# Density of the Airy gas: the edge of an electron gas in a linear potential

## Premises and result

The Kohn–Sham density is that of non-interacting electrons in the potential $v_s$. The premises here are:

1. The potential is linear for all $z$, $v_s(\mathbf r)=Fz$ with $F>0$, and uniform in $x$ and $y$. There is no wall at negative $z$.
2. The electrons have an isotropic mass $m$ and two spin states per orbital.
3. The temperature is zero and the chemical potential is $\mu=0$. All orbitals of negative energy are filled, and no others.

The classical turning point at the Fermi level is then $z=0$. The classically allowed side is $z<0$. Any other $\mu$ shifts the profile rigidly, with $z$ replaced by $z-\mu/F$.

The natural length and energy are

$$
l=\left(\frac{\hbar^2}{2mF}\right)^{1/3},\qquad e_0=Fl=\frac{\hbar^2}{2ml^2}.
$$

In Hartree atomic units with $m=1$, this is $l=(2F)^{-1/3}$. With $y=z/l$, the density to be derived is

$$
\boxed{\,n(z)=\frac{1}{3\pi l^3}\left[y^2\mathrm{Ai}^2(y)-y\,\mathrm{Ai}'^2(y)-\tfrac12\mathrm{Ai}(y)\,\mathrm{Ai}'(y)\right]\,}
$$

Here $\mathrm{Ai}$ is the Airy function that decays for $y\to+\infty$, and it obeys $\mathrm{Ai}''(y)=y\,\mathrm{Ai}(y)$.

## Step 1: orbitals

The potential does not depend on $x$ and $y$, so the orbitals are plane waves along the surface times a function of $z$:

$$
\psi(\mathbf r)=\frac{e^{i\mathbf k\cdot\mathbf r_\parallel}}{\sqrt A}\,\varphi(z),\qquad
E=\varepsilon+\frac{\hbar^2k^2}{2m}.
$$

$A$ is the area of a periodic cell, taken to infinity at the end. The function $\varphi$ obeys

$$
-\frac{\hbar^2}{2m}\varphi''(z)+Fz\,\varphi(z)=\varepsilon\,\varphi(z).
$$

Set $z=ly$ and $\varepsilon=-e_0s$. Both terms on the left then carry the factor $e_0$, and division by it gives

$$
\frac{d^2\varphi}{dy^2}=(y+s)\,\varphi .
$$

This is Airy's equation in the variable $y+s$. Its second independent solution, $\mathrm{Bi}(y+s)$, grows without bound for $y\to+\infty$ and is excluded. Hence $\varphi\propto\mathrm{Ai}(y+s)$. There is one such solution for every real $s$, so the spectrum of the motion along $z$ is continuous.

## Step 2: normalisation

A continuous spectrum needs a normalisation in $s$. Use the Fourier representation

$$
\mathrm{Ai}(x)=\frac1{2\pi}\int_{-\infty}^{\infty}dt\;e^{i(t^3/3+xt)} .
$$

Since $\mathrm{Ai}$ is real, the second factor of a product may be replaced by its complex conjugate. In the sense of distributions,

$$
\begin{aligned}
\int_{-\infty}^{\infty}ds\,\mathrm{Ai}(y+s)\,\mathrm{Ai}(y'+s)
&=\frac1{4\pi^2}\int dt\,dt'\,e^{i(t^3-t'^3)/3+i(yt-y't')}\int ds\,e^{is(t-t')}\\
&=\frac1{2\pi}\int dt\,e^{it(y-y')}=\delta(y-y').
\end{aligned}
$$

The $s$ integral gives $2\pi\delta(t-t')$, which cancels the cubic phases. Exchanging the roles of $y$ and $s$ gives orthogonality in the same way. Because $\delta(y-y')=l\,\delta(z-z')$, the functions

$$
\varphi_s(z)=\frac1{\sqrt l}\,\mathrm{Ai}\!\left(\frac zl+s\right)
$$

satisfy both

$$
\int dz\,\varphi_s\varphi_{s'}=\delta(s-s'),\qquad
\int ds\,\varphi_s(z)\varphi_s(z')=\delta(z-z').
$$

They form a complete set, and states are counted with the measure $ds$.

## Step 3: counting the motion along the surface

An orbital is filled if $-e_0s+\hbar^2k^2/(2m)<0$. With $2me_0/\hbar^2=1/l^2$ this reads

$$
k^2<\frac{s}{l^2},
$$

which requires $s>0$. The allowed wave vectors fill a disc of area $\pi s/l^2$. Their density in $\mathbf k$ space is $A/(4\pi^2)$ per spin. Two spin states therefore give, per unit surface area,

$$
2\cdot\frac{1}{4\pi^2}\cdot\frac{\pi s}{l^2}=\frac{s}{2\pi l^2}.
$$

Weighting $\varphi_s^2$ with this number yields

$$
n(z)=\int_0^\infty ds\,\frac{s}{2\pi l^2}\,\frac{\mathrm{Ai}^2(y+s)}{l}
=\frac1{2\pi l^3}\,G(y),\qquad
G(y)=\int_y^\infty dt\,(t-y)\,\mathrm{Ai}^2(t).
$$

The last form uses $t=y+s$. The integral converges because $\mathrm{Ai}$ decays faster than any exponential at large positive argument.

## Step 4: the integral in closed form

Two primitives are needed. Differentiation with $\mathrm{Ai}''=t\,\mathrm{Ai}$ proves them:

$$
\frac{d}{dt}\left[t\,\mathrm{Ai}^2-\mathrm{Ai}'^2\right]
=\mathrm{Ai}^2+2t\,\mathrm{Ai}\,\mathrm{Ai}'-2t\,\mathrm{Ai}\,\mathrm{Ai}'=\mathrm{Ai}^2,
$$

$$
\begin{aligned}
\frac{d}{dt}\left[t^2\mathrm{Ai}^2-t\,\mathrm{Ai}'^2+\mathrm{Ai}\,\mathrm{Ai}'\right]
={}&2t\,\mathrm{Ai}^2+2t^2\mathrm{Ai}\,\mathrm{Ai}'-\mathrm{Ai}'^2-2t^2\mathrm{Ai}\,\mathrm{Ai}'\\
&+\mathrm{Ai}'^2+t\,\mathrm{Ai}^2=3t\,\mathrm{Ai}^2 .
\end{aligned}
$$

Both brackets vanish at $t\to\infty$. Therefore

$$
\int_y^\infty \mathrm{Ai}^2dt=\mathrm{Ai}'^2-y\,\mathrm{Ai}^2,\qquad
\int_y^\infty t\,\mathrm{Ai}^2dt=\tfrac13\left(y\,\mathrm{Ai}'^2-y^2\mathrm{Ai}^2-\mathrm{Ai}\,\mathrm{Ai}'\right),
$$

with all functions on the right taken at $y$. Subtracting $y$ times the first from the second gives

$$
G(y)=\tfrac23\left[y^2\mathrm{Ai}^2-y\,\mathrm{Ai}'^2-\tfrac12\mathrm{Ai}\,\mathrm{Ai}'\right].
$$

Division by $2\pi l^3$ produces the boxed density.

## Step 5: shape and turning point

Differentiating the integral for $G$ with respect to its lower limit and its integrand gives

$$
G'(y)=-\int_y^\infty\mathrm{Ai}^2(t)\,dt<0,\qquad G''(y)=\mathrm{Ai}^2(y)\ge0 .
$$

The density thus falls strictly with $z$ and is convex. It has no local maxima, although each $\varphi_s^2$ oscillates.

At $y=0$ the bracket reduces to $-\tfrac12\mathrm{Ai}(0)\mathrm{Ai}'(0)$. The values $\mathrm{Ai}(0)=3^{-2/3}/\Gamma(2/3)$ and $\mathrm{Ai}'(0)=-3^{-1/3}/\Gamma(1/3)$, with the reflection formula $\Gamma(1/3)\Gamma(2/3)=\pi/\sin(\pi/3)$, give

$$
\mathrm{Ai}(0)\,\mathrm{Ai}'(0)=-\frac{\sin(\pi/3)}{3\pi}=-\frac1{2\sqrt3\,\pi}.
$$

Hence

$$
n(0)=\frac{1}{12\sqrt3\,\pi^2l^3}=\frac{mF}{6\sqrt3\,\pi^2\hbar^2}.
$$

The density at the turning point is proportional to the slope of the potential and to the mass.

## Step 6: the Thomas–Fermi limit inside

Thomas–Fermi theory applies the uniform-gas relation $n=k_F^3/(3\pi^2)$ locally, with $\hbar^2k_F^2/(2m)=\mu-v_s$. For $z<0$ this means $k_F^2=-y/l^2$. With $x=-y>0$,

$$
n_{\mathrm{TF}}(z)=\frac{x^{3/2}}{3\pi^2l^3},
$$

and $n_{\mathrm{TF}}=0$ for $z\ge0$.

To compare, define $\zeta=\tfrac23x^{3/2}$ and $\theta=\zeta+\pi/4$. The standard asymptotic expansions for $x\to\infty$ are

$$
\mathrm{Ai}(-x)=\frac{1}{\sqrt\pi\,x^{1/4}}\left[\sin\theta-\frac{5}{72\zeta}\cos\theta+O(\zeta^{-2})\right],
$$

$$
\mathrm{Ai}'(-x)=-\frac{x^{1/4}}{\sqrt\pi}\left[\cos\theta-\frac{7}{72\zeta}\sin\theta+O(\zeta^{-2})\right].
$$

The bracket in the density is $x^2\mathrm{Ai}^2+x\,\mathrm{Ai}'^2-\tfrac12\mathrm{Ai}\,\mathrm{Ai}'$ at argument $-x$. Its leading part is

$$
\frac{x^{3/2}}{\pi}\left(\sin^2\theta+\cos^2\theta\right)=\frac{x^{3/2}}{\pi}.
$$

The terms of order $x^0$ are

$$
-\frac{x^{3/2}}{\pi}\,\frac{10+14}{72\,\zeta}\sin\theta\cos\theta+\frac{1}{2\pi}\sin\theta\cos\theta=0,
$$

since $x^{3/2}/\zeta=\tfrac32$. The remainder is of order $x^{-3/2}$, so

$$
\frac{n}{n_{\mathrm{TF}}}=1+O(x^{-3})\qquad(x\to\infty).
$$

This limit also checks the prefactor, because $n_{\mathrm{TF}}$ was obtained without Airy functions.

How closely does the Thomas–Fermi density follow the exact one as the turning point is approached from inside? The figure shows both in units of $l^{-3}$ against $y=z/l$, so that the curves hold for every $F$ and $m$. They nearly coincide for $y$ below −2, but at $y=-1$ the Thomas–Fermi density is visibly too high, and at $y=0$ it reaches zero while the exact density continues smoothly into the forbidden side.

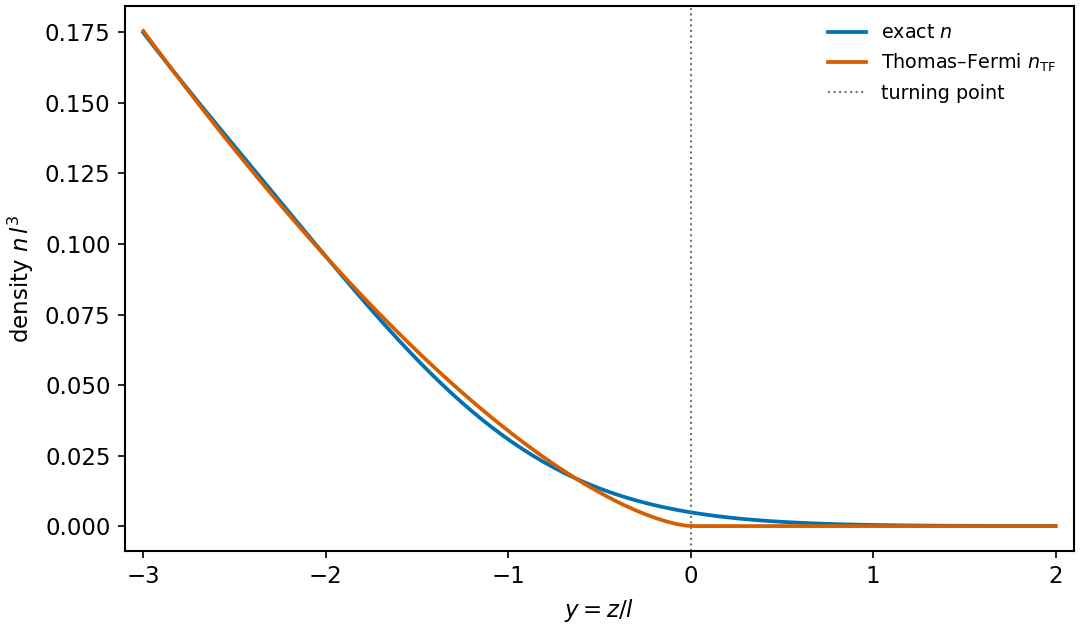

## Step 7: the tail outside

For large positive $y$, $\mathrm{Ai}^2(t)\simeq e^{-4t^{3/2}/3}/(4\pi\sqrt t)$. In the integral over $s=t-y$, expand the exponent:

$$
\tfrac43(y+s)^{3/2}=\tfrac43y^{3/2}+2\sqrt y\,s+O(s^2/\sqrt y).
$$

The relevant $s$ are of order $1/\sqrt y$, so the last term is of order $y^{-3/2}$ and vanishes in the limit. With $\int_0^\infty s\,e^{-2\sqrt y\,s}ds=1/(4y)$,

$$
n(z)\simeq\frac{e^{-4y^{3/2}/3}}{32\pi^2l^3\,y^{3/2}}\qquad(y\to+\infty).
$$

## Step 8: how rapidly the density varies

A dimensionless measure of the variation is the reduced gradient

$$
\sigma=\frac{|dn/dz|}{2(3\pi^2)^{1/3}n^{4/3}} .
$$

Both numerator and denominator scale as $l^{-4}$. At fixed $y$, $\sigma$ is therefore independent of $F$ and $m$. At the turning point $|dn/dz|=\mathrm{Ai}'^2(0)/(2\pi l^4)$, which gives

$$
\sigma(0)=\frac{\mathrm{Ai}'^2(0)}{4\pi(3\pi^2)^{1/3}}\left(12\sqrt3\,\pi^2\right)^{4/3}.
$$

Its value is 2.08. A weaker field stretches the edge but leaves this number unchanged. Far inside, the leading forms of $n$ and $dn/dz$ give $\sigma\simeq\tfrac34x^{-3/2}$, which tends to zero. The density becomes slowly varying in this sense with depth, and there it approaches the Thomas–Fermi form.

## Step 9: charge beyond a plane

The number of electrons per area beyond the plane $z=ly$ is needed for the electrostatics in the example. Exchanging the order of integration,

$$
N(y)=\int_{ly}^\infty n\,dz=\frac{1}{4\pi l^2}\int_y^\infty(t-y)^2\mathrm{Ai}^2(t)\,dt .
$$

Besides the two primitives of Step 4, this requires

$$
\frac{d}{dt}\left[t^3\mathrm{Ai}^2-t^2\mathrm{Ai}'^2+2t\,\mathrm{Ai}\,\mathrm{Ai}'-\mathrm{Ai}^2\right]=5t^2\mathrm{Ai}^2,
$$

which follows by the same differentiation. Collecting terms,

$$
N(y)=\frac{1}{60\pi l^2}\left[8y^2\mathrm{Ai}'^2-8y^3\mathrm{Ai}^2+4y\,\mathrm{Ai}\,\mathrm{Ai}'+3\mathrm{Ai}^2\right],\qquad
N(0)=\frac{\mathrm{Ai}^2(0)}{20\pi l^2}.
$$

## Numerical illustration: a model silicon inversion layer

Let $z$ point from the oxide into the silicon, and let the field press the electrons towards the oxide. The field is $\mathcal E=$ 10⁵ V/cm, so $F=e\mathcal E$ with $e$ the elementary charge. The model has one isotropic parabolic band with an assumed mass of 0.3 $m_e$, at zero temperature. The oxide barrier is removed and the linear potential continues to all negative $z$, as premise 1 demands. The numbers below belong to this model.

The scales are $l=$ 2.33 nm and $e_0=$ 23.3 meV. The turning-point density is $n(0)=$ 3.84 × 10¹⁷ cm$^{-3}$. The profile around it is:

| $y$ | $z$ (nm) | $n$ (cm$^{-3}$) | $n_{\mathrm{TF}}$ (cm$^{-3}$) |
|---|---|---|---|
| −4 | −9.33 | 2.13 × 10¹⁹ | 2.13 × 10¹⁹ |
| −2 | −4.67 | 7.53 × 10¹⁸ | 7.52 × 10¹⁸ |
| −1 | −2.33 | 2.42 × 10¹⁸ | 2.66 × 10¹⁸ |
| 0 | 0 | 3.84 × 10¹⁷ | 0 |
| 1 | 2.33 | 3.13 × 10¹⁶ | 0 |

At $y=-4$ the ratio $n/n_{\mathrm{TF}}$ is 1.0020.

Gauss's law tests whether these electrons are compatible with a uniform slope. The electrons beyond a plane change the slope of the Hartree energy by $e^2N/(\epsilon_r\epsilon_0)$ between that plane and the far outside. Relative to $F$, the change is

$$
\frac{eN(y)}{\epsilon_r\epsilon_0\mathcal E}.
$$

Take $\epsilon_r=$ 11.7 for silicon (compiled value at 300 K, Ioffe Institute) as the model's permittivity. The $N(0)=$ 3.69 × 10¹⁰ cm$^{-2}$ electrons beyond the turning point then change the slope by 5.70 %. Those beyond $z=-l$ change it by 47.9 %, more than a third of $F$. The linear $v_s$ in this example is therefore a prescribed total potential. For it to be self-consistent, other charges or the exchange–correlation potential would have to compensate this change of slope.